# Appendix: Néel temperature and anisotropic susceptibility of a two-sublattice antiferromagnet

## 1. Model, conventions and result

### Hamiltonian

A crystal carries $N=2n$ spins of quantum number $S\ge 1/2$, measured in units of $\hbar$, with $n$ spins on each of two equivalent sublattices A and B. Each spin has $\nu$ neighbours on the other sublattice and $\nu'$ on its own. With every pair counted once, the Hamiltonian is

$$
\mathcal H=\frac{a}{\nu}\sum_{\rm AB}\mathbf S_i\cdot\mathbf S_j-\frac{b}{\nu'}\sum_{\rm AA,\,BB}\mathbf S_i\cdot\mathbf S_j-\mathbf h\cdot\sum_i\mathbf S_i . \tag{1}
$$

The energies $a$ and $b$ are the couplings summed over the neighbours of one spin. The inter-sublattice coupling is antiferromagnetic, $a>0$. The intra-sublattice coupling $b$ is positive if ferromagnetic and may have either sign, provided that $a+b>0$. We write $\beta=1/k_BT$.

A spin has the magnetic moment $-g\mu_B\mathbf S$, so that $\mathbf h=-g\mu_B\mathbf B$ in an applied induction $\mathbf B$. The mean spins per site are $\mathbf m_A$ and $\mathbf m_B$, their average is $\mathbf m=(\mathbf m_A+\mathbf m_B)/2$, and the direction of $\mathbf m_A-\mathbf m_B$ is called the staggered axis. The susceptibility $\chi=\partial m/\partial h$ at $h\to0$ is an inverse energy. Dipolar and demagnetising fields are not part of the model, and for $\rho$ spins per unit volume the SI volume susceptibility is

$$
\chi_{\rm SI}=\mu_0\rho\,(g\mu_B)^2\chi . \tag{2}
$$

The symbols $\chi_\parallel$ and $\chi_\perp$ refer to fields along and across the staggered axis. The powder value $\chi_{\rm p}$ is the average over all directions of that axis with equal weight.

### The single-spin function

Both derivations use the sum $Q(x)$ and its logarithmic derivative $s(x)$:

$$
Q(x)=\sum_{k=-S}^{S}e^{kx}=\frac{\sinh[(S+\frac12)x]}{\sinh(x/2)},\qquad
s(x)=\frac{Q'}{Q}=(S+\tfrac12)\coth[(S+\tfrac12)x]-\tfrac12\coth\frac x2 . \tag{3}
$$

In terms of the Brillouin function, $s(x)=S\,B_S(Sx)$. The function $s$ is odd and tends to $S$ as $x\to\infty$. Its derivative

$$
s'(x)=\frac{1}{4\sinh^2(x/2)}-\frac{(S+\frac12)^2}{\sinh^2[(S+\frac12)x]} \tag{4}
$$

is the variance of $k$ under the weights $e^{kx}/Q$, and is therefore positive. For large $x$, Eq. (4) gives $s'\simeq e^{-x}$. For small $x$, the series of the hyperbolic cotangent gives

$$
s(x)=cx-\kappa x^3+O(x^5),\qquad c=\frac{S(S+1)}{3},\qquad \kappa=\frac{c\,(2S^2+2S+1)}{30}. \tag{5}
$$

We also need the concavity of $s$. With $\varphi(y)=y^3\cosh y/\sinh^3y$, the second derivative is $s''=(2/x^3)\{\varphi[(S+\frac12)x]-\varphi(x/2)\}$. The function $\varphi$ decreases for $y>0$, because

$$
-y\sinh y\cosh y\,\frac{\varphi'}{\varphi}=y(\cosh2y+2)-\tfrac32\sinh2y=\sum_{k\ge2}\frac{(k-1)(2y)^{2k+1}}{(2k+1)!}>0 .
$$

Hence $s''<0$ for $x>0$. It follows that $s(x)/x$ decreases from $c$ to zero and that

$$
s'(x)<\frac{s(x)}{x}<c\qquad(x>0). \tag{6}
$$

Consequently the pair of equations

$$
m_0=s(x_0),\qquad k_BT\,x_0=(a+b)\,m_0 \tag{7}
$$

has one positive solution if $k_BT<c(a+b)$ and none otherwise. We abbreviate $s_0'=s'(x_0)$.

### The result

The Néel temperature and the Curie–Weiss temperature are

$$
k_BT_N=c\,(a+b),\qquad k_B\theta=c\,(b-a). \tag{8}
$$

At and above $T_N$ the susceptibility is isotropic:

$$
\chi(T)=\frac{c}{k_B(T-\theta)},\qquad \chi(T_N)=\frac1{2a}. \tag{9}
$$

Below $T_N$ it has two principal values,

$$
\chi_\perp=\frac1{2a},\qquad \chi_\parallel=\frac{1}{a-b+k_BT/s_0'} , \tag{10}
$$

of which $\chi_\parallel$ vanishes as $T\to0$, so that

$$
\chi_{\rm p}=\tfrac13\chi_\parallel+\tfrac23\chi_\perp\;\longrightarrow\;\tfrac23\,\chi(T_N)\qquad(T\to0). \tag{11}
$$

Route A obtains Eqs. (8)–(11) from self-consistent fields on the lattice. Route B obtains them from the spectrum and the degeneracies of a model with couplings of infinite range.

## 2. Route A: self-consistent molecular fields

### Decoupling

In zero field the Hamiltonian (1) is invariant under spin rotations and does not select a staggered axis. To select one, we add the easy-axis term $-(d/\nu')\sum_{\rm AA,BB}S_i^zS_j^z$ with $d>0$. The susceptibilities are calculated at fixed $d$, and the limit $d\to0$ is taken afterwards.

In each bond we write $\mathbf S_i=\mathbf m_i+(\mathbf S_i-\mathbf m_i)$ and discard the product of the two deviations:

$$
\mathbf S_i\cdot\mathbf S_j\;\to\;\mathbf S_i\cdot\mathbf m_j+\mathbf m_i\cdot\mathbf S_j-\mathbf m_i\cdot\mathbf m_j .
$$

The easy-axis term is treated in the same way, and the mean spin is taken to be uniform on each sublattice. Up to a constant, the Hamiltonian becomes a sum of single-spin terms $-\mathbf h_A\cdot\mathbf S_i$ and $-\mathbf h_B\cdot\mathbf S_j$, with the molecular fields

$$
\mathbf h_A=\mathbf h+b\,\mathbf m_A-a\,\mathbf m_B+d\,m_A^z\hat{\mathbf z},\qquad
\mathbf h_B=\mathbf h+b\,\mathbf m_B-a\,\mathbf m_A+d\,m_B^z\hat{\mathbf z}. \tag{12}
$$

A spin in the field $\mathbf h_A$ has the levels $-k|\mathbf h_A|$ with $k=-S,\dots,S$, and its mean points along that field. Self-consistency therefore requires

$$
\mathbf m_A=s(\beta|\mathbf h_A|)\,\frac{\mathbf h_A}{|\mathbf h_A|},\qquad
\mathbf m_B=s(\beta|\mathbf h_B|)\,\frac{\mathbf h_B}{|\mathbf h_B|}. \tag{13}
$$

### Paramagnetic phase and ordering temperature

For small fields and small mean spins, Eq. (5) reduces Eq. (13) to $\mathbf m_A=\beta c\,\mathbf h_A$ and $\mathbf m_B=\beta c\,\mathbf h_B$. Put $b_z=b+d$ and $b_x=b_y=b$. For each Cartesian component $\alpha$, the sum and the difference of the two equations are

$$
[k_BT-c(b_\alpha-a)]\,(m_A^\alpha+m_B^\alpha)=2c\,h^\alpha,\qquad
[k_BT-c(a+b_\alpha)]\,(m_A^\alpha-m_B^\alpha)=0 . \tag{14}
$$

The first equation gives the susceptibility $c/[k_BT-c(b_\alpha-a)]$. The second admits a staggered moment without any applied field when $k_BT=c(a+b_\alpha)$. On cooling, this happens first for the $z$ component, at $k_BT=c\lambda$ with $\lambda=a+b+d$. The bracket in the first equation is at least $2ac$ at that temperature, so the uniform response is still finite when the staggered order appears.

For $d\to0$ these statements give Eq. (8) and the Curie–Weiss law in Eq. (9). Since $k_B(T_N-\theta)=2ac$, the value at the transition is $\chi(T_N)=1/2a$, in which $b$ and $S$ have cancelled.

### Ordered state

At $h=0$ put $\mathbf m_A=-\mathbf m_B=m_0\hat{\mathbf z}$. The molecular fields are $\pm\lambda m_0\hat{\mathbf z}$, and Eq. (13) becomes Eq. (7) with $\lambda$ in place of $a+b$. In the rest of Section 2, $m_0$ and $x_0$ denote the solution of that equation, which tends to the solution of Eq. (7) as $d\to0$.

For a trial amplitude $\mu$, the free energy per spin, including the constant from the decoupling, is

$$
F(\mu)=\tfrac12\lambda\mu^2-k_BT\ln Q(\beta\lambda\mu). \tag{15}
$$

Its derivative $\lambda[\mu-s(\beta\lambda\mu)]$ is negative for $0<\mu<m_0$ and positive for $\mu>m_0$, because $s(x)/x$ decreases. The ordered solution thus has a lower free energy than the solution $\mu=0$ whenever it exists.

### Field along the staggered axis

For $\mathbf h=h\hat{\mathbf z}$ write $m_A^z=m_0+\delta_A$ and $m_B^z=-m_0+\delta_B$. Since $s'$ is even, both sublattices respond with the same slope $s_0'$. To first order,

$$
k_BT\,\delta_A=s_0'\,[h+(b+d)\delta_A-a\delta_B],\qquad
k_BT\,\delta_B=s_0'\,[h+(b+d)\delta_B-a\delta_A]. \tag{16}
$$

The difference of these equations is $(k_BT-\lambda s_0')(\delta_A-\delta_B)=0$. By Eq. (6), $\lambda s_0'<\lambda m_0/x_0=k_BT$, so that $\delta_A=\delta_B=m$. The sum then gives

$$
\chi_\parallel=\frac{1}{a-b-d+k_BT/s_0'} . \tag{17}
$$

For $d\to0$ this is the parallel susceptibility of Eq. (10). As $T\to0$, Eq. (7) gives $m_0\to S$ and $x_0\simeq\beta(a+b)S$. With $s_0'\simeq e^{-x_0}$, the term $k_BT/s_0'$ diverges, and

$$
\chi_\parallel\simeq\beta\,e^{-\beta(a+b)S}\to0 .
$$

The activation energy $(a+b)S$ is the spacing of the levels of one spin in its molecular field.

### Field across the staggered axis

For $\mathbf h=h\hat{\mathbf x}$ let $\delta_A$ and $\delta_B$ now denote the $x$ components of the mean spins. A transverse addition to a molecular field changes its length in second order. To first order, the lengths $m_0$ and $\lambda m_0$ are therefore unchanged, and Eq. (13) states that each mean spin equals its molecular field divided by $\lambda$. Thus $\lambda\delta_A=h+b\delta_A-a\delta_B$, and likewise for B. The coupling $b$ cancels, leaving

$$
(a+d)\,\delta_A+a\,\delta_B=h,\qquad a\,\delta_A+(a+d)\,\delta_B=h . \tag{18}
$$

The difference is $d\,(\delta_A-\delta_B)=0$. Unequal values of $\delta_A$ and $\delta_B$ would describe a rotation of the staggered axis, and $d>0$ excludes it. Both sublattices tilt towards the field by the same amount, and

$$
\chi_\perp=\frac1{2a+d}. \tag{19}
$$

The temperature has dropped out, because the mean spin and the molecular field that holds it are both proportional to $m_0$. Equation (19) equals the transverse susceptibility from Eq. (14) at $k_BT=c\lambda$. For $d\to0$ it gives $\chi_\perp=1/2a=\chi(T_N)$ throughout the ordered phase.

### Powder average and order of limits

The longitudinal and transverse equations do not mix in first order. A field at an angle $\psi$ to the staggered axis therefore induces, along its own direction, the mean spin $h(\chi_\parallel\cos^2\psi+\chi_\perp\sin^2\psi)$. For independent grains with random orientations, $\cos^2\psi$ averages to $1/3$ over the sphere. Together with $\chi_\parallel\to0$, this gives Eq. (11).

The order of the limits follows from the stability of the collinear state. At $T=0$, in a field $h\hat{\mathbf z}$, give the two mean spins transverse components $\delta_A$ and $\delta_B$ at fixed length $S$. To second order, the energy per pair of sites changes by

$$
\delta E=\tfrac12\Big(a+d+\frac hS\Big)\delta_A^2+\tfrac12\Big(a+d-\frac hS\Big)\delta_B^2+a\,\delta_A\delta_B . \tag{20}
$$

The determinant of the second derivatives is $d(2a+d)-h^2/S^2$. The collinear state is thus a local minimum for $|h|<h^*$ and unstable for $|h|>h^*$, where

$$
h^*=S\sqrt{d\,(2a+d)} . \tag{21}
$$

Since $h^*$ vanishes with $d$, the limit $h\to0$ has to precede $d\to0$ in the definition of $\chi_\parallel$.

## 3. Route B: spectrum and state counting at infinite range

### Spectrum

Let every A spin interact with every B spin with strength $a/n$, and let every pair within a sublattice interact with strength $b/n$. For $n\to\infty$ the summed couplings are again $a$ and $b$. No anisotropy is added and no bond is decoupled.

Introduce the sublattice spins $\mathbf L_A=\sum_{i\in A}\mathbf S_i$ and $\mathbf L_B=\sum_{i\in B}\mathbf S_i$, and the total spin $\mathbf J=\mathbf L_A+\mathbf L_B$. The sum of $\mathbf S_i\cdot\mathbf S_j$ over the pairs within A is $[\mathbf L_A^2-nS(S+1)]/2$. With the $z$ axis along $\mathbf h$ and a constant dropped,

$$
\mathcal H=\frac an\,\mathbf L_A\cdot\mathbf L_B-\frac b{2n}\,(\mathbf L_A^2+\mathbf L_B^2)-hJ^z,\qquad h\ge0 . \tag{22}
$$

The operators $\mathbf L_A^2$, $\mathbf L_B^2$, $\mathbf J^2$ and $J^z$ commute, and we call their quantum numbers $\ell_A$, $\ell_B$, $J$ and $M$. The identity $2\,\mathbf L_A\cdot\mathbf L_B=\mathbf J^2-\mathbf L_A^2-\mathbf L_B^2$ gives the eigenvalues

$$
E=\frac a{2n}J(J+1)-\frac{a+b}{2n}\,[\ell_A(\ell_A+1)+\ell_B(\ell_B+1)]-hM . \tag{23}
$$

The combination $a+b$ thus governs the lengths of the sublattice spins, while $a$ governs the length of their sum. If $n$ spins form $w(\ell)$ multiplets of total spin $\ell$, the rule for adding angular momenta gives the partition function

$$
Z=\sum_{\ell_A,\ell_B}w(\ell_A)\,w(\ell_B)\sum_{J=|\ell_A-\ell_B|}^{\ell_A+\ell_B}\;\sum_{M=-J}^{J}e^{-\beta E}. \tag{24}
$$

### Number of multiplets

Let $\Omega(\ell)$ be the number of product states of one sublattice with $L^z=\ell\ge0$. Each multiplet of spin $\ell$ or more contains one such state, so $w(\ell)=\Omega(\ell)-\Omega(\ell+1)$.

To evaluate $\Omega$, assign to each of $n$ independent variables $k=-S,\dots,S$ the probabilities $e^{kx}/Q(x)$, with $x$ a free parameter. Their sum takes the value $\ell$ with probability $\Omega(\ell)e^{\ell x}/Q^n$. For $\ell=np$ with $0<p<S$, choose $x=x(p)$ such that $s(x)=p$. The sum then has mean $\ell$ and variance $ns'(x)$. By the local limit theorem for independent, identically distributed lattice variables of finite variance, the probabilities of the values $\ell$ and $\ell+1$ are both asymptotic to $(2\pi ns')^{-1/2}$. Hence

$$
w(np)\simeq\frac{1-e^{-x}}{\sqrt{2\pi n\,s'(x)}}\;e^{n\sigma(p)},\qquad \sigma(p)=\ln Q(x)-xp . \tag{25}
$$

Differentiation gives $\sigma'(p)=-x$ and $\sigma''(p)=-1/s'(x)$. Since a probability cannot exceed one, $w\le e^{n\sigma}$, and this bound extends by continuity to the end points $p=0$ and $p=S$.

### Free energy and ordering temperature

The sum (24) has positive terms, and their number grows as $n^4$. For $n\to\infty$, the largest term therefore determines $n^{-1}\ln Z$. It has $M=J$. With $p=\ell_A/n$, $q=\ell_B/n$ and $j=J/n$, the free energy per pair of sites is the minimum of

$$
f=\tfrac12aj^2-hj+u(p)+u(q),\qquad u(p)=-\tfrac12(a+b)p^2-k_BT\sigma(p), \tag{26}
$$

subject to the triangle condition $|p-q|\le j\le p+q$. The mean spin per site is $m=j/2$. The derivatives of $u$ are

$$
u'(p)=k_BT\,x(p)-(a+b)\,p,\qquad u''(p)=\frac{k_BT}{s'(x)}-(a+b). \tag{27}
$$

Here $u'(0)=0$, and $u''$ increases with $p$ because $s$ is concave. The shape of $u$ is therefore decided by the sign of $u''(0)=k_BT/c-(a+b)$. If this is positive or zero, $u$ is convex and increasing, with its minimum at $p=0$. If it is negative, $u$ has a single minimum at some $p_0>0$, with curvature $u_0''>0$.

At $h=0$, the choice $j=0$ with $p$ and $q$ at the minimum of $u$ minimises each term of Eq. (26) and satisfies the triangle condition. The sublattice spins thus acquire lengths of order $n$, with a vanishing total spin per site, below $k_BT_N=c(a+b)$. This is the first part of Eq. (8). The condition $u'(p_0)=0$ coincides with Eq. (7), so $p_0=m_0$ and $u_0''=k_BT/s_0'-(a+b)$.

### Response above the transition

For $T\ge T_N$ and given $j$, the increasing function $u$ makes $p+q$ as small as the triangle condition allows, and its convexity makes $p$ and $q$ equal. Thus $p=q=j/2$, and

$$
f=2u(0)+\tfrac14\Big(\frac{k_BT}{c}+a-b\Big)j^2-hj+O(j^4). \tag{28}
$$

To first order in $h$, the minimum lies at $m=j/2=h/(k_BT/c+a-b)$. This is Eq. (9), with $k_B\theta=c(b-a)$.

### Response below the transition

The orientation of the staggered vector $\mathbf K=\mathbf L_A-\mathbf L_B$ relative to $\mathbf J$ follows from the operator identities

$$
\mathbf K\cdot\mathbf J=\mathbf L_A^2-\mathbf L_B^2,\qquad \mathbf K^2=2\mathbf L_A^2+2\mathbf L_B^2-\mathbf J^2 . \tag{29}
$$

For $T<T_N$, the terms of Eq. (26) are separately smallest at $p=q=p_0$ and $j=h/a$. This point satisfies the triangle condition for $h\le2ap_0$. It has $\mathbf K\cdot\mathbf J=0$, so the staggered axis lies across the total spin, which points along the field. The response $m=h/2a$ is therefore the transverse one, and $\chi_\perp=1/2a$ at every temperature below $T_N$.

The longitudinal response belongs to the states with $J=|\ell_A-\ell_B|$. For these, Eq. (29) gives $|\mathbf K|\simeq\ell_A+\ell_B$ and $|\mathbf K\cdot\mathbf J|\simeq|\mathbf K|\,J$ at large $n$, so the two vectors are collinear. Restrict the sum (24) to these states, and put $p=p_0+\epsilon+j/2$ and $q=p_0+\epsilon-j/2$. To second order,

$$
f=2u(p_0)+u_0''\epsilon^2+\tfrac14(2a+u_0'')\,j^2-hj .
$$

The minimum has $\epsilon=0$ and $m=h/(2a+u_0'')$. Since $2a+u_0''=a-b+k_BT/s_0'$, this completes Eq. (10).

### Powder value from the zero-field fluctuations

The orientational average can be calculated without restricting the states. Since $J^z$ commutes with $\mathcal H$, differentiating Eq. (24) at finite $n$ and $h=0$ gives

$$
\chi_{\rm p}=\frac{\beta\langle M^2\rangle}{N}=\frac{\beta\langle J(J+1)\rangle}{3N}. \tag{30}
$$

This is the powder value, because the zero-field ensemble is invariant under rotations and contains every direction of the staggered axis with equal weight.

For $0<T<T_N$ and large $n$, the numbers $\ell_A$ and $\ell_B$ lie within a range of order $\sqrt n$ around $np_0$, and $J$ is of order $\sqrt n$. In this range the prefactor in Eq. (25) is constant to leading order, and the sums become integrals. The upper limit $\ell_A+\ell_B$ of $J$, being of order $n$, moves to infinity on this scale. Expand $u$ to second order and integrate over $\ell_A+\ell_B$. With $\Delta=\ell_A-\ell_B$ and the degeneracy $2J+1\simeq2J$, the remaining weight is

$$
2J\,dJ\,d\Delta\;\exp\Big[-\frac\beta n\Big(\frac a2J^2+\frac{u_0''}4\Delta^2\Big)\Big],\qquad J\ge|\Delta| . \tag{31}
$$

By Eq. (29), the component of $\mathbf J$ along $\mathbf K$ is $(\ell_A^2-\ell_B^2)/2np_0\simeq\Delta$. The square of the transverse part is then $Y=J^2-\Delta^2$. In the variables $Y\ge0$ and $\Delta$, the weight factorises into an exponential and a Gaussian:

$$
e^{-\beta aY/2n}\,dY\;\times\;e^{-\beta(2a+u_0'')\Delta^2/4n}\,d\Delta .
$$

Their moments are

$$
\langle Y\rangle=\frac{Nk_BT}{a}=2Nk_BT\,\chi_\perp,\qquad
\langle\Delta^2\rangle=\frac{Nk_BT}{2a+u_0''}=Nk_BT\,\chi_\parallel . \tag{32}
$$

The two transverse components and the longitudinal one thus fluctuate with the susceptibilities of Eq. (10). Inserting $\langle J^2\rangle=\langle Y\rangle+\langle\Delta^2\rangle$ in Eq. (30) gives

$$
\chi_{\rm p}=\frac1{3a}+\frac1{3\,(2a+u_0'')} . \tag{33}
$$

As $T\to0$, the curvature $u_0''\simeq k_BT\,e^{x_0}$ diverges. What remains is $1/3a=\frac23\chi(T_N)$, which is Eq. (11).

## 4. Temperature dependence and a model example

Eliminating $k_BT$ from Eq. (10) with Eq. (7) gives the longitudinal curve in parametric form:

$$
\frac{T}{T_N}=\frac{s(x_0)}{c\,x_0},\qquad
\frac{\chi(T_N)}{\chi_\parallel}=1+\frac{a+b}{2a}\left[\frac{s(x_0)}{x_0\,s_0'}-1\right]. \tag{34}
$$

The bracket is positive by Eq. (6), so $\chi_\parallel<\chi_\perp$ throughout the ordered phase. Near the transition, Eq. (5) gives $1-T/T_N\simeq\kappa x_0^2/c$, and the bracket is $2\kappa x_0^2/c$ to the same order. To first order in the distance from $T_N$, the forms below and above the transition are

$$
\frac{\chi_\parallel}{\chi(T_N)}\simeq1-\frac{a+b}{a}\Big(1-\frac T{T_N}\Big),\qquad
\frac{\chi}{\chi(T_N)}\simeq1-\frac{a+b}{2a}\Big(\frac T{T_N}-1\Big). \tag{35}
$$

Both $\chi_\parallel$ and $\chi_{\rm p}$ therefore have their maximum in a cusp at $T_N$.

The susceptibility in units of $\chi(T_N)$, from Eqs. (9)–(11), is plotted against $T/T_N$ for the assumed values $S=5/2$ and $b/a$ = −0.1. Above $T_N$ the three curves coincide in the Curie–Weiss law. Below it, $\chi_\perp$ stays constant, while $\chi_\parallel$ falls to zero on cooling and the powder value approaches $\frac23\chi(T_N)$.

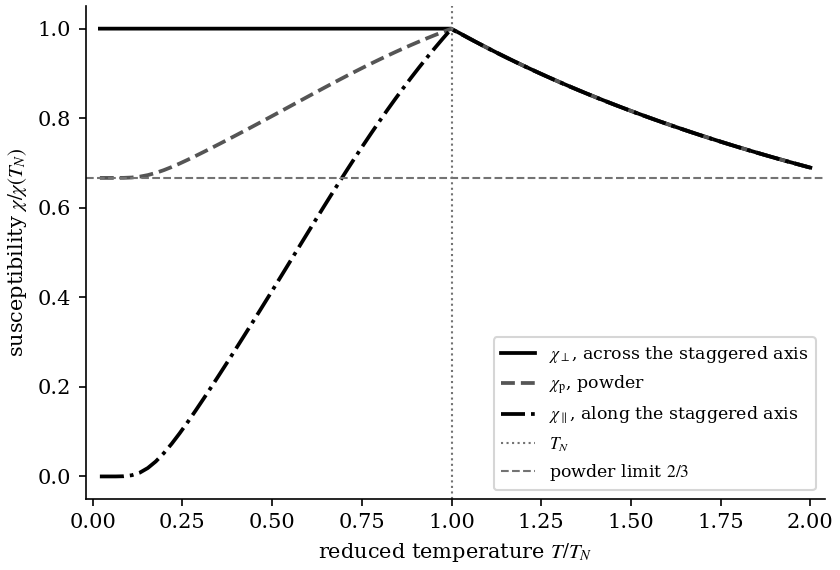

As an example, take a model antiferromagnetic insulator with these assumed parameters: $S=5/2$, a Néel temperature of 67 K, a ratio $b/a$ of −0.1, a $g$ factor of 2, and a spin density of 2.5 × 10²⁸ m$^{-3}$. Equation (8) gives $a/k_B$ = 25.5 K, $b/k_B$ = −2.55 K and $\theta$ = −81.9 K. The magnitude of $\theta$ exceeds $T_N$ because $b$ is negative. By Eqs. (2) and (9), the SI susceptibility of the model at $T_N$ is 0.0153, and its powder value at $T\to0$ is 0.0102. The activation energy of $\chi_\parallel$ is 4.95 meV. Equations (7) and (9)–(11) give the following values.

| $T/T_N$ | $T$ (K) | $m_0/S$ | $\chi_\parallel/\chi(T_N)$ | $\chi_\perp/\chi(T_N)$ | $\chi_{\rm p}/\chi(T_N)$ |
|---|---|---|---|---|---|
| 0 | 0 | 1 | 0 | 1 | 2/3 |
| 0.2 | 13.4 | 0.994 | 0.054 | 1 | 0.685 |
| 0.4 | 26.8 | 0.938 | 0.286 | 1 | 0.762 |
| 0.6 | 40.2 | 0.824 | 0.545 | 1 | 0.848 |
| 0.8 | 53.6 | 0.624 | 0.794 | 1 | 0.931 |
| 0.95 | 63.6 | 0.327 | 0.953 | 1 | 0.984 |
| 1 | 67.0 | 0 | 1 | 1 | 1 |
| 1.5 | 100.5 | 0 | 0.816 | 0.816 | 0.816 |

With the same $a$ and $b$ and an assumed anisotropy $d/a$ of 0.01, Eq. (19) lowers $\chi_\perp$ by 0.50 percent. Equation (21) then places the stability limit of the collinear state at $T=0$ at an induction $h^*/g\mu_B$ of 6.7 T.

## 5. What each route assumes

**Shared premises.** The spins are localised, have the same $S$ and the same isotropic $g$, and occupy two equivalent sublattices. Their exchange is bilinear and independent of temperature, with $a>0$ and $a+b>0$. The system is in thermal equilibrium, and the susceptibilities are defined in the limit of a weak field.

**Route A** applies to a lattice with given coordination numbers and rests on four further premises.

1. The product of the deviations of two spins from their means is discarded in every bond. The lattice then enters through the sums $a$ and $b$.
2. The mean spin is uniform on each sublattice. The two-sublattice pattern is an input, and it is not compared with patterns of longer period.
3. An easy-axis coupling $d>0$ fixes the staggered axis, and $h\to0$ is taken before $d\to0$, as Eq. (21) requires.
4. The powder consists of independent grains whose easy axes are distributed uniformly over the sphere.

**Route B** keeps the products of the deviations and replaces the lattice by another model. It rests on these premises.

1. All inter-sublattice pairs have the coupling $a/n$ and all intra-sublattice pairs the coupling $b/n$. This makes $\ell_A$ and $\ell_B$ good quantum numbers, and the antiparallel order then follows from the minimisation of Eq. (26).
2. The exchange is isotropic, so that $J$ is a good quantum number. The directions "parallel" and "perpendicular" are defined through Eq. (29), and $\chi_\parallel$ is the response of the states with $J=|\ell_A-\ell_B|$ or, equivalently, the fluctuation of $\Delta$.
3. The limit $n\to\infty$ is taken at fixed $T>0$, before $T\to0$. The Gaussian weight (31) also requires $T<T_N$, so that $p_0$ and $u_0''$ are positive.
4. The order of the limits in $n$ and $h$ selects the quantity obtained below $T_N$. Taking $n\to\infty$ first gives $\chi_\perp$, from the minimum of Eq. (26). Taking $h\to0$ first gives $\chi_{\rm p}$, as in Eq. (30).

**Relation between the routes.** Inserting Eq. (7) in Eq. (26) gives the zero-field free energy per spin of Route B as $u(p_0)=\frac12(a+b)m_0^2-k_BT\ln Q(x_0)$. This equals $F(m_0)$ of Eq. (15) at $d=0$. The terms discarded in Route A therefore contribute nothing to this free energy in the infinite-range limit. Equations (8)–(11) hold for the infinite-range model as $n\to\infty$, and for a lattice of finite coordination under the premises of Route A.